# Coordinate scaling, adiabatic connection and virial relation for ensembles

## Conventions and statement

I use Hartree atomic units and the spin-independent $N$-electron Hamiltonian

$$\hat H^\lambda[v]=\hat T+\lambda\hat W+\sum_i v(\mathbf r_i),\qquad \hat T=-\frac12\sum_i\nabla_i^2,\qquad \hat W=\sum_{i<j}\frac1{|\mathbf r_i-\mathbf r_j|},$$

with coupling constant $\lambda\ge0$. An ensemble is an operator $\hat\Gamma=\sum_{k=0}^{M-1}w_k|\Psi_k\rangle\langle\Psi_k|$ built from orthonormal antisymmetric states of finite kinetic energy. The weights satisfy $w_0\ge w_1\ge\dots>0$, sum to 1, and stay fixed throughout. The ensemble density $n$ is the weighted sum of the densities of the states, and I write $\hat\Gamma\to n$.

My setting is a Be-like ion, with $N=4$ and $v=-Z/r$, such as B⁺ ($Z=5$) in a boron process plasma. I take as a premise that its ten lowest states are the singlet $1s^22s^2\;{}^1S$ and the nine components of the triplet $1s^22s2p\;{}^3P$. The singlet gets the weight $1-w$ and each triplet component $w/9$, so the ordering of the weights requires $w\le9/10$. Both derivations hold for general $N$ and $M$, with the superscript $w$ standing for the whole set of weights.

The ensemble functional is

$$F^{\lambda,w}[n]=\min_{\hat\Gamma\to n}\operatorname{Tr}\hat\Gamma(\hat T+\lambda\hat W).\tag{1}$$

I assume that the minimum is attained, and I call the kinetic energy and the repulsion of a minimiser $T^\lambda$ and $W^\lambda$. From here on I suppress the superscript $w$ except in the results. I split $F^\lambda$ by defining

$$T_s=F^0,\qquad E_{Hx}=\lim_{\lambda\to0^+}\frac{F^\lambda-T_s}{\lambda},\qquad E_c^\lambda=F^\lambda-T_s-\lambda E_{Hx}.\tag{2}$$

I need the limit because a singlet and a triplet built from the same $2s$ and $2p$ orbitals have the same density and kinetic energy but different repulsion, so that minimising $\hat T$ need not fix $\langle\hat W\rangle$. To see that the limit exists, I note that $F^\lambda$ is a minimum of functions linear in $\lambda$ and is therefore concave. The quotient in (2) then does not decrease as $\lambda$ falls. It lies between zero and the repulsion of any minimiser at $\lambda=0$, which is finite by Hardy's inequality. It therefore converges, and $E_c^\lambda/\lambda\to0$.

The Hartree energy is the classical energy of the whole ensemble density,

$$E_H[n]=\frac12\iint\frac{n(\mathbf r)\,n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r',$$

with potential $v_H=\delta E_H/\delta n$. I set $E_x=E_{Hx}-E_H$, $E_c=E_c^{\lambda=1}$, $E_{xc}=E_x+E_c$ and $T_c=T^1-T_s$. At full coupling these definitions give

$$F^1=T^1+W^1=T_s+E_H+E_{xc},\qquad W^1=E_H+E_{xc}-T_c.\tag{3}$$

For $g>0$ the scaled density is $n_g(\mathbf r)=g^3n(g\mathbf r)$. It integrates to $N$, and differentiation gives

$$g\,\frac{\partial n_g}{\partial g}=3n_g+\mathbf r\cdot\nabla n_g=\nabla\cdot(\mathbf r\,n_g).\tag{4}$$

I want to prove the scaling laws

$$T_s^w[n_g]=g^2\,T_s^w[n],\qquad E_{Hx}^w[n_g]=g\,E_{Hx}^w[n],\qquad E_c^{\lambda,w}[n]=\lambda^2E_c^w[n_{1/\lambda}],\tag{5}$$

the last for $\lambda>0$, together with the adiabatic connection formula

$$E_{Hx}^w[n]+E_c^w[n]=\int_0^1W^{\lambda,w}[n]\,d\lambda\tag{6}$$

and the virial relation

$$E_{xc}^w[n]+T_c^w[n]=-\int n(\mathbf r)\,\mathbf r\cdot\nabla v_{xc}^w(\mathbf r)\,d^3r.\tag{7}$$

## Route A: dilating the constrained search

### A1. A one-to-one map between search sets

I define the dilation

$$(\hat U_g\Psi)(\mathbf r_1,\dots,\mathbf r_N)=g^{3N/2}\,\Psi(g\mathbf r_1,\dots,g\mathbf r_N),$$

which leaves the spin variables alone. The substitution $\mathbf r_i'=g\mathbf r_i$ shows that it preserves scalar products. It also preserves antisymmetry, and its inverse is $\hat U_{1/g}$. Hence $\hat\Gamma_g=\hat U_g\hat\Gamma\hat U_g^\dagger$ is an ensemble with the same weights as $\hat\Gamma$. Since $\hat U_g$ commutes with spatial and spin rotations, a $^1S$ state stays $^1S$ and a $^3P$ multiplet stays $^3P$.

Under the same substitution, integrating over $N-1$ coordinates leaves a factor $g^3$ in the density. Each gradient brings a factor $g$, and so does each inverse distance. These factors are the same for every state, so they pass through the weighted sum:

$$\hat\Gamma_g\to n_g,\qquad \operatorname{Tr}\hat\Gamma_g\hat T=g^2\operatorname{Tr}\hat\Gamma\hat T,\qquad \operatorname{Tr}\hat\Gamma_g\hat W=g\operatorname{Tr}\hat\Gamma\hat W.$$

Because the map is invertible, $\hat\Gamma_g$ runs through all ensembles with density $n_g$ as $\hat\Gamma$ runs through all those with density $n$. I can therefore do the search for $n_g$ over the set belonging to $n$:

$$F^\lambda[n_g]=\min_{\hat\Gamma\to n}\operatorname{Tr}\hat\Gamma\left(g^2\hat T+\lambda g\hat W\right)=g^2F^{\lambda/g}[n].\tag{8}$$

The minimiser for $n_g$ at coupling $\lambda$ is thus the dilated minimiser for $n$ at coupling $\lambda/g$.

### A2. The three scaling laws

Setting $\lambda=0$ in (8) gives $T_s[n_g]=g^2T_s[n]$. I subtract this from (8) and divide by $\lambda$:

$$\frac{F^\lambda[n_g]-T_s[n_g]}{\lambda}=g\,\frac{F^{\lambda/g}[n]-T_s[n]}{\lambda/g}.$$

The limit $\lambda\to0^+$ gives $E_{Hx}[n_g]=gE_{Hx}[n]$. Removing both of these pieces from (8) leaves

$$E_c^\lambda[n_g]=g^2E_c^{\lambda/g}[n].\tag{9}$$

At unit coupling this reads $E_c[n_g]=g^2E_c^{1/g}[n]$. The choice $g=1/\lambda$ turns it into $E_c^\lambda[n]=\lambda^2E_c[n_{1/\lambda}]$, which completes (5).

### A3. The derivative with respect to the coupling

I use a minimiser at coupling $\lambda$ as a trial ensemble at another coupling $\mu$, with the same density:

$$F^\mu\le T^\lambda+\mu W^\lambda=F^\lambda+(\mu-\lambda)W^\lambda.$$

Dividing by $\mu-\lambda$ and letting $\mu$ approach $\lambda$ from either side places $W^\lambda$ between the right and left derivatives of $F^\lambda$. Wherever the derivative exists, it is therefore $dF^\lambda/d\lambda=W^\lambda$.

The concave function $F^\lambda$ is continuous at $\lambda=0$, and its slopes lie between zero and $E_{Hx}$. It is then differentiable outside a countable set and equals the integral of its derivative. So $F^1-F^0=\int_0^1W^\lambda d\lambda$, which by (2) is (6).

For the next step I assume differentiability at $\lambda=1$. Equations (2) and (3) then give

$$\left.\frac{dE_c^\lambda}{d\lambda}\right|_{\lambda=1}=W^1-E_{Hx}=E_c-T_c.\tag{10}$$

### A4. The derivative with respect to the scale

I differentiate $E_c[n_g]=g^2E_c^{1/g}[n]$ at $g=1$ and insert (10):

$$\left.\frac{dE_c[n_g]}{dg}\right|_{g=1}=2E_c-(E_c-T_c)=E_c+T_c.\tag{11}$$

A change of variables in the Hartree integral gives $E_H[n_g]=gE_H[n]$. With the second law in (5) it follows that $E_x[n_g]=gE_x[n]$, whose derivative is $E_x$. The derivative of $E_{xc}[n_g]$ at $g=1$ is therefore $E_{xc}+T_c$.

I now evaluate the same derivative by the chain rule, assuming that $v_{xc}=\delta E_{xc}/\delta n$ exists at fixed weights. With (4),

$$E_{xc}+T_c=\int v_{xc}\,\nabla\cdot(\mathbf r\,n)\,d^3r=-\int n\,\mathbf r\cdot\nabla v_{xc}\,d^3r.$$

The integration by parts requires $r^3n\,v_{xc}\to0$ at infinity and at the nucleus. This is (7). If $v_c=\delta E_c/\delta n$ exists separately, the same step applied to (11) gives

$$E_c+T_c=-\int n\,\mathbf r\cdot\nabla v_c\,d^3r.\tag{12}$$

## Route B: eigenstates, a commutator and a differential equation

### B1. The functional from a spectrum

Here I dilate no wave function and use no result of Route A. My premise is that for each $\lambda\ge0$ and $g>0$ there is a local potential $v^{\lambda,g}$ whose $M$ lowest bound states, weighted in order of increasing energy $E_k$, give the density $n_g$. I write $\mathcal E=\sum_kw_kE_k$.

For non-increasing weights, the Gross–Oliveira–Kohn variational principle states that $\operatorname{Tr}\hat\Gamma\hat H\ge\mathcal E$, with equality for this ensemble of eigenstates. All ensembles with density $n_g$ have the same potential energy, so the eigenstate ensemble is a minimiser in (1). Hence

$$f(\lambda,g)\equiv F^\lambda[n_g]=\mathcal E-\int v^{\lambda,g}\,n_g\,d^3r=T+\lambda W,\tag{13}$$

where $T$ and $W$ are the kinetic energy and the repulsion of the eigenstate ensemble at $(\lambda,g)$.

### B2. The ensemble virial theorem

Let $\hat G=\sum_i(\mathbf r_i\cdot\nabla_i+\tfrac32)$. The product rule gives $[\nabla^2,\mathbf r\cdot\nabla]=2\nabla^2$, and $[u,\mathbf r\cdot\nabla]=-\mathbf r\cdot\nabla u$ for a multiplicative function $u$. For a pair of electrons,

$$(\mathbf r_i\cdot\nabla_i+\mathbf r_j\cdot\nabla_j)\frac1{|\mathbf r_i-\mathbf r_j|}=-\frac1{|\mathbf r_i-\mathbf r_j|}.$$

Together these give

$$[\hat H^\lambda[v],\hat G]=2\hat T+\lambda\hat W-\sum_i\mathbf r_i\cdot\nabla v(\mathbf r_i).$$

I assume that the eigenstates decay fast enough, and that the potentials are regular enough, for each term to have a finite expectation value and for $\hat H$ to act on the bra without surface terms. Then $\langle\Psi_k|[\hat H,\hat G]|\Psi_k\rangle=(E_k-E_k)\langle\Psi_k|\hat G|\Psi_k\rangle=0$ for every member of the ensemble. All members share one potential, so their weighted sum contains the ensemble density:

$$2T+\lambda W=\int n_g\,\mathbf r\cdot\nabla v^{\lambda,g}\,d^3r.\tag{14}$$

### B3. The virial relation by subtraction

At $g=1$ I call the potential at full coupling $v$ and the Kohn–Sham potential at zero coupling $v_s$. On this route I define $v_{xc}=v_s-v-v_H$. The two cases of (14) are

$$2T^1+W^1=\int n\,\mathbf r\cdot\nabla v\,d^3r,\qquad 2T_s=\int n\,\mathbf r\cdot\nabla v_s\,d^3r.$$

The density is the same in both, so their difference is

$$2T_c+W^1=-\int n\,\mathbf r\cdot\nabla(v_H+v_{xc})\,d^3r.$$

By (3), the left side equals $E_H+E_{xc}+T_c$. For the Hartree term on the right I differentiate under the integral:

$$-\int n\,\mathbf r\cdot\nabla v_H\,d^3r=\iint n(\mathbf r)\,n(\mathbf r')\,\frac{\mathbf r\cdot(\mathbf r-\mathbf r')}{|\mathbf r-\mathbf r'|^3}\,d^3r\,d^3r'=E_H.$$

The last equality follows on averaging the integrand with its image under $\mathbf r\leftrightarrow\mathbf r'$, which replaces the numerator by $\tfrac12|\mathbf r-\mathbf r'|^2$. The Hartree energy cancels from the two sides, and (7) remains. I have reached it before any scaling law.

### B4. Two partial derivatives

I assume that the potential and the occupied eigenstates can be chosen continuously differentiable in $\lambda$ and $g$, one-sidedly at $\lambda=0$. The Hellmann–Feynman theorem, applied to each state and summed with fixed weights, gives

$$d\mathcal E=W\,d\lambda+\int n_g\,dv^{\lambda,g}\,d^3r.$$

In the differential of (13) the terms with $dv^{\lambda,g}$ cancel:

$$df=W\,d\lambda-\int v^{\lambda,g}\,dn_g\,d^3r.\tag{15}$$

At fixed $g$ this says $\partial f/\partial\lambda=W$. Integrating it from 0 to 1 at $g=1$ gives (6).

At fixed $\lambda$ I insert (4), integrate by parts with $r^3n_g\,v^{\lambda,g}\to0$ at infinity and at the nucleus, and use (14):

$$g\,\frac{\partial f}{\partial g}=-\int v^{\lambda,g}\,\nabla\cdot(\mathbf r\,n_g)\,d^3r=\int n_g\,\mathbf r\cdot\nabla v^{\lambda,g}\,d^3r=2T+\lambda W.$$

Adding $\lambda\,\partial f/\partial\lambda=\lambda W$ makes the right side $2(T+\lambda W)$, so the equation closes on $f$:

$$g\,\frac{\partial f}{\partial g}+\lambda\,\frac{\partial f}{\partial\lambda}=2f.\tag{16}$$

### B5. Integration along characteristics

The characteristics of (16) are the rays $(t\lambda,tg)$ with $t>0$. On a ray, (16) reads $t\,df/dt=2f$, so $t^{-2}f(t\lambda,tg)$ is constant. Comparing $t=1$ with $t=1/g$ gives $f(\lambda,g)=g^2f(\lambda/g,1)$. I write both sides out with (2):

$$T_s[n_g]+\lambda E_{Hx}[n_g]+E_c^\lambda[n_g]=g^2T_s[n]+\lambda g\,E_{Hx}[n]+g^2E_c^{\lambda/g}[n].$$

Both correlation terms vanish faster than $\lambda$ as $\lambda\to0^+$. The values at $\lambda=0$ therefore give the first law in (5), and the slopes there give the second. The remainders must then be equal as well. At unit coupling this means $E_c[n_g]=g^2E_c^{1/g}[n]$, and $g=1/\lambda$ gives the third law.

## The singlet–triplet ensemble of a Be-like ion

### A consequence for the ion

For $v=-Z/r$ I have $\mathbf r\cdot\nabla v=-v$. Equation (14) at full coupling becomes $2T^1+W^1=-\int nv\,d^3r$, which is $T^1=-\mathcal E$. With the singlet and triplet energies $E_S$ and $E_T$, the ensemble energy is $\mathcal E=(1-w)E_S+wE_T$. Thus $T_c^w=-\mathcal E-T_s^w$, and (7) gives

$$E_{xc}^w=(1-w)E_S+wE_T+T_s^w-\int n\,\mathbf r\cdot\nabla v_{xc}^w\,d^3r.$$

The two level energies and the ensemble Kohn–Sham system therefore determine $E_{xc}^w$ with no integration over the coupling.

### A model of the valence pair

To evaluate both sides of (5)–(7) separately, I use a model that omits the core and keeps two valence electrons with a spherical density $n$. Its $s$ and $p$ orbitals share one radial function $R=\sqrt p/r$, where $p(r)=2\pi r^2n(r)$ integrates to 1. With $x=\hat{\mathbf r}_1\cdot\hat{\mathbf r}_2$, I restrict the search (1) to the spatial functions

$$\Psi_S=\frac{R(r_1)R(r_2)}{4\pi}\left(\cos\theta+\sqrt3\,x\sin\theta\right),\qquad \Psi_{T,m}=\frac{R(r_1)R(r_2)}{\sqrt{8\pi}}\left[Y_{1m}(\hat{\mathbf r}_1)-Y_{1m}(\hat{\mathbf r}_2)\right],$$

multiplied by singlet and triplet spin functions. The angle $\theta$ mixes $s^2$ with $p^2$. This family is mapped onto itself by dilations, so Route A applies to it. The functionals and numbers in the rest of this section are those of the model.

On $-1\le x\le1$, the singlet has the angular distribution $\tfrac12(\cos\theta+\sqrt3\,x\sin\theta)^2$, and the triplet averaged over $m$ has $\tfrac12(1-x)$. Both are invariant under joint rotations, so the ensemble density is $n$ for every $\theta$. I define

$$T_r=\int_0^\infty R'^2r^2dr,\qquad \Delta=\int_0^\infty\frac{p}{r^2}\,dr,\qquad y_k(r)=\int_0^\infty p(r')\,\frac{r_<^k}{r_>^{k+1}}\,dr',\qquad I_k=\int_0^\infty p\,y_k\,dr,$$

where $r_<$ and $r_>$ are the smaller and the larger of $r$ and $r'$. Each $p$ electron adds the centrifugal energy $\Delta$, so the kinetic energies are $T_r+2\Delta\sin^2\theta$ for the singlet and $T_r+\Delta$ for the triplet. Averaging the Legendre expansion of $1/r_{12}$ over the two distributions gives the repulsions

$$W_S=I_0+\frac{I_1}{\sqrt3}\sin2\theta+\frac25I_2\sin^2\theta,\qquad W_T=I_0-\frac{I_1}3.$$

The part of $\operatorname{Tr}\hat\Gamma(\hat T+\lambda\hat W)$ that depends on $\theta$ is $(1-w)(D\sin^2\theta+B\sin2\theta)$, with $D=2\Delta+\tfrac25\lambda I_2$ and $B=\lambda I_1/\sqrt3$. Its minimum lies at $\theta=-\tfrac12\arctan(2B/D)$ and is of second order in $\lambda$. Therefore

$$T_s=T_r+w\Delta,\qquad E_{Hx}=I_0-\frac w3I_1,\qquad E_c^\lambda=\frac{1-w}2\left(D-\sqrt{D^2+4B^2}\right).$$

Further, $E_H=2I_0$, and $T_c=2(1-w)\Delta\sin^2\theta$ with $\theta$ taken at $\lambda=1$.

For spherical variations, $\delta\Delta/\delta n=1/(2r^2)$ and $\delta I_k/\delta n=y_k$. The variation of $\theta$ drops out because the energy is stationary in $\theta$. The two parts of $v_{xc}$ are then

$$v_x=-y_0-\frac w3y_1,\qquad v_c=(1-w)\left[\left(\frac1{r^2}+\frac25y_2\right)\sin^2\theta+\frac{y_1}{\sqrt3}\sin2\theta\right].$$

I take $R\propto re^{-\zeta r}$ with an assumed exponent $\zeta$ = 1.5 bohr⁻¹, and the weight $w$ = 0.5. Scaling the density replaces $\zeta$ by $g\zeta$. I evaluate the radial integrals afresh for each density, and I obtain the virial integrals from the potentials as $-2\int_0^\infty p\,r\,v'(r)\,dr$. All entries are in hartree.

| Quantity | $n$ | $n_g$ with $g$ = 2 |
|---|---|---|
| $T_s$ | 1.125000 | 4.500000 |
| $E_{Hx}$ | 0.484701 | 0.969401 |
| $E_c$ | -0.013332 | -0.013951 |
| $T_c$ | 0.012056 | 0.013357 |
| $E_c+T_c$ | -0.001276 | -0.000594 |
| $-\int n\,\mathbf r\cdot\nabla v_c\,d^3r$ | -0.001276 | -0.000594 |
| $E_{xc}+T_c$ | -0.606420 | -1.210880 |
| $-\int n\,\mathbf r\cdot\nabla v_{xc}\,d^3r$ | -0.606420 | -1.210880 |

The first two rows scale as $g^2$ and $g$, and the last four agree in pairs, as (12) and (7) require. At $\lambda=1/g$ = 0.5, the formula for $E_c^\lambda[n]$ gives -0.003488 hartree, and $\lambda^2E_c[n_{1/\lambda}]$ from the last column gives -0.003488 hartree. Integrating $W^\lambda=(1-w)W_S+wW_T$ over the coupling, with the minimising $\theta$ at each $\lambda$, gives 0.471368 hartree. The sum $E_{Hx}+E_c$ is 0.471368 hartree, in agreement with (6).

The correlation energy $E_c[n_g]$ of the model is plotted against the scale factor $g$, together with $T_c[n_g]$ and their sum, for $w$ = 0.5 and an unscaled exponent $\zeta$ = 1.5 bohr⁻¹. Unlike $T_s$ and $E_{Hx}$, it follows no single power of $g$: it vanishes as $g\to0$ and levels off at $-(1-w)I_1^2/(6\Delta)$ = −0.0145 hartree for large $g$. By (11) applied to $n_g$, the sum $E_c+T_c$ is the slope of $E_c[n_g]$ with respect to $\ln g$, so it is most negative where $E_c$ falls fastest on this axis and tends to zero at both ends.

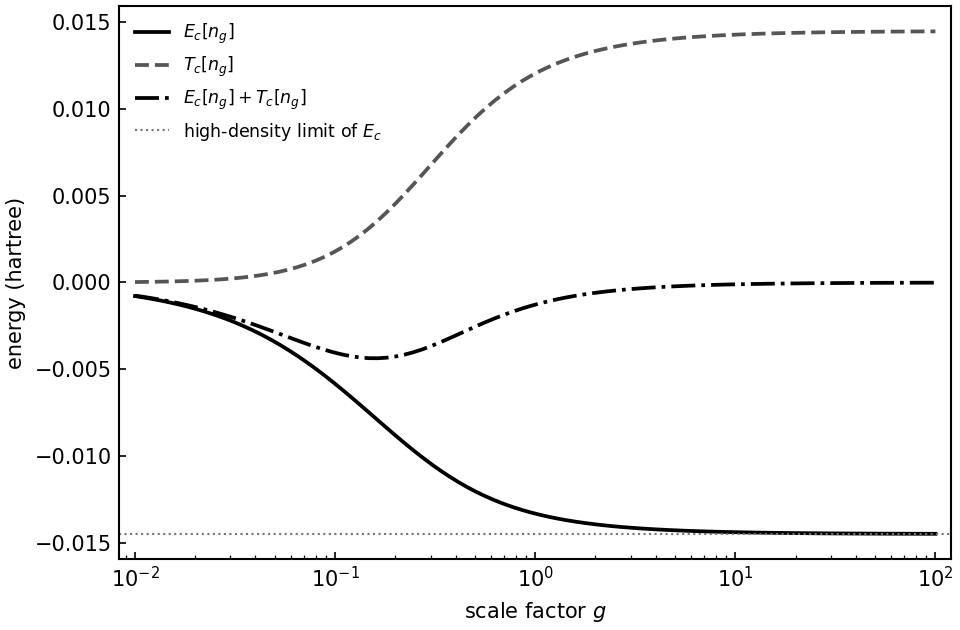

## What each route assumes

**Both routes.**

- The weights are the same for all couplings and scale factors. In Route A this makes the dilation a map between the two search sets. In Route B a change of weights would add $\sum_kE_k\,dw_k$ to (15).
- The kinetic operator is homogeneous of degree $-2$ in the coordinates, and the interaction of degree $-1$. Route A uses this for finite dilations, Route B through the commutator.
- $E_{Hx}$ is the initial slope defined in (2), and $E_c^\lambda$ is the whole remainder of $F^\lambda$, not divided by $\lambda$. The factor $\lambda^2$ in (5) belongs to this convention.
- $E_H$ is the classical energy of the ensemble density, so $E_x$ holds all the rest of $E_{Hx}$.

**Route A.**

- The scaling laws (5) and the adiabatic connection (6) need a search set that is closed under dilations and a minimum that is attained. They use no potential, no eigenvalue equation and no ordering of the weights. For this reason they carry over to the restricted search of the valence model.
- The virial relation (7) needs in addition that $F^\lambda[n]$ be differentiable at $\lambda=1$, that $v_{xc}$ exist as a functional derivative along the direction $\nabla\cdot(\mathbf r\,n)$, and that the surface terms vanish.

**Route B.**

- The weights must be non-increasing and attached to the lowest eigenstates, so that the variational principle identifies (13) with (1). For the Be-like ion this is the premise on its ten lowest states together with $w\le9/10$.
- The virial relation (7) needs two potentials, $v$ and $v_s$, that reproduce the one density $n$, with eigenstates for which the commutator has zero expectation value. It uses no derivative with respect to the density or the coupling.
- The adiabatic connection (6) needs a differentiable family of potentials and eigenstates for $0\le\lambda\le1$ at $g=1$. The scaling laws (5) need such a family along the rays of B5, with vanishing surface terms. The occupied states must remain the lowest ones along these paths.

The two routes define $v_{xc}$ differently, one as a functional derivative and the other as $v_s-v-v_H$. Under the premises of Route B, subtracting (15) at $\lambda=0$ from (15) at $\lambda=1$ gives $d(E_H+E_{xc})=\int(v_s-v)\,dn_g\,d^3r$ at $g=1$. The two definitions therefore give the same derivative along the scaling path, and hence the same integral in (7).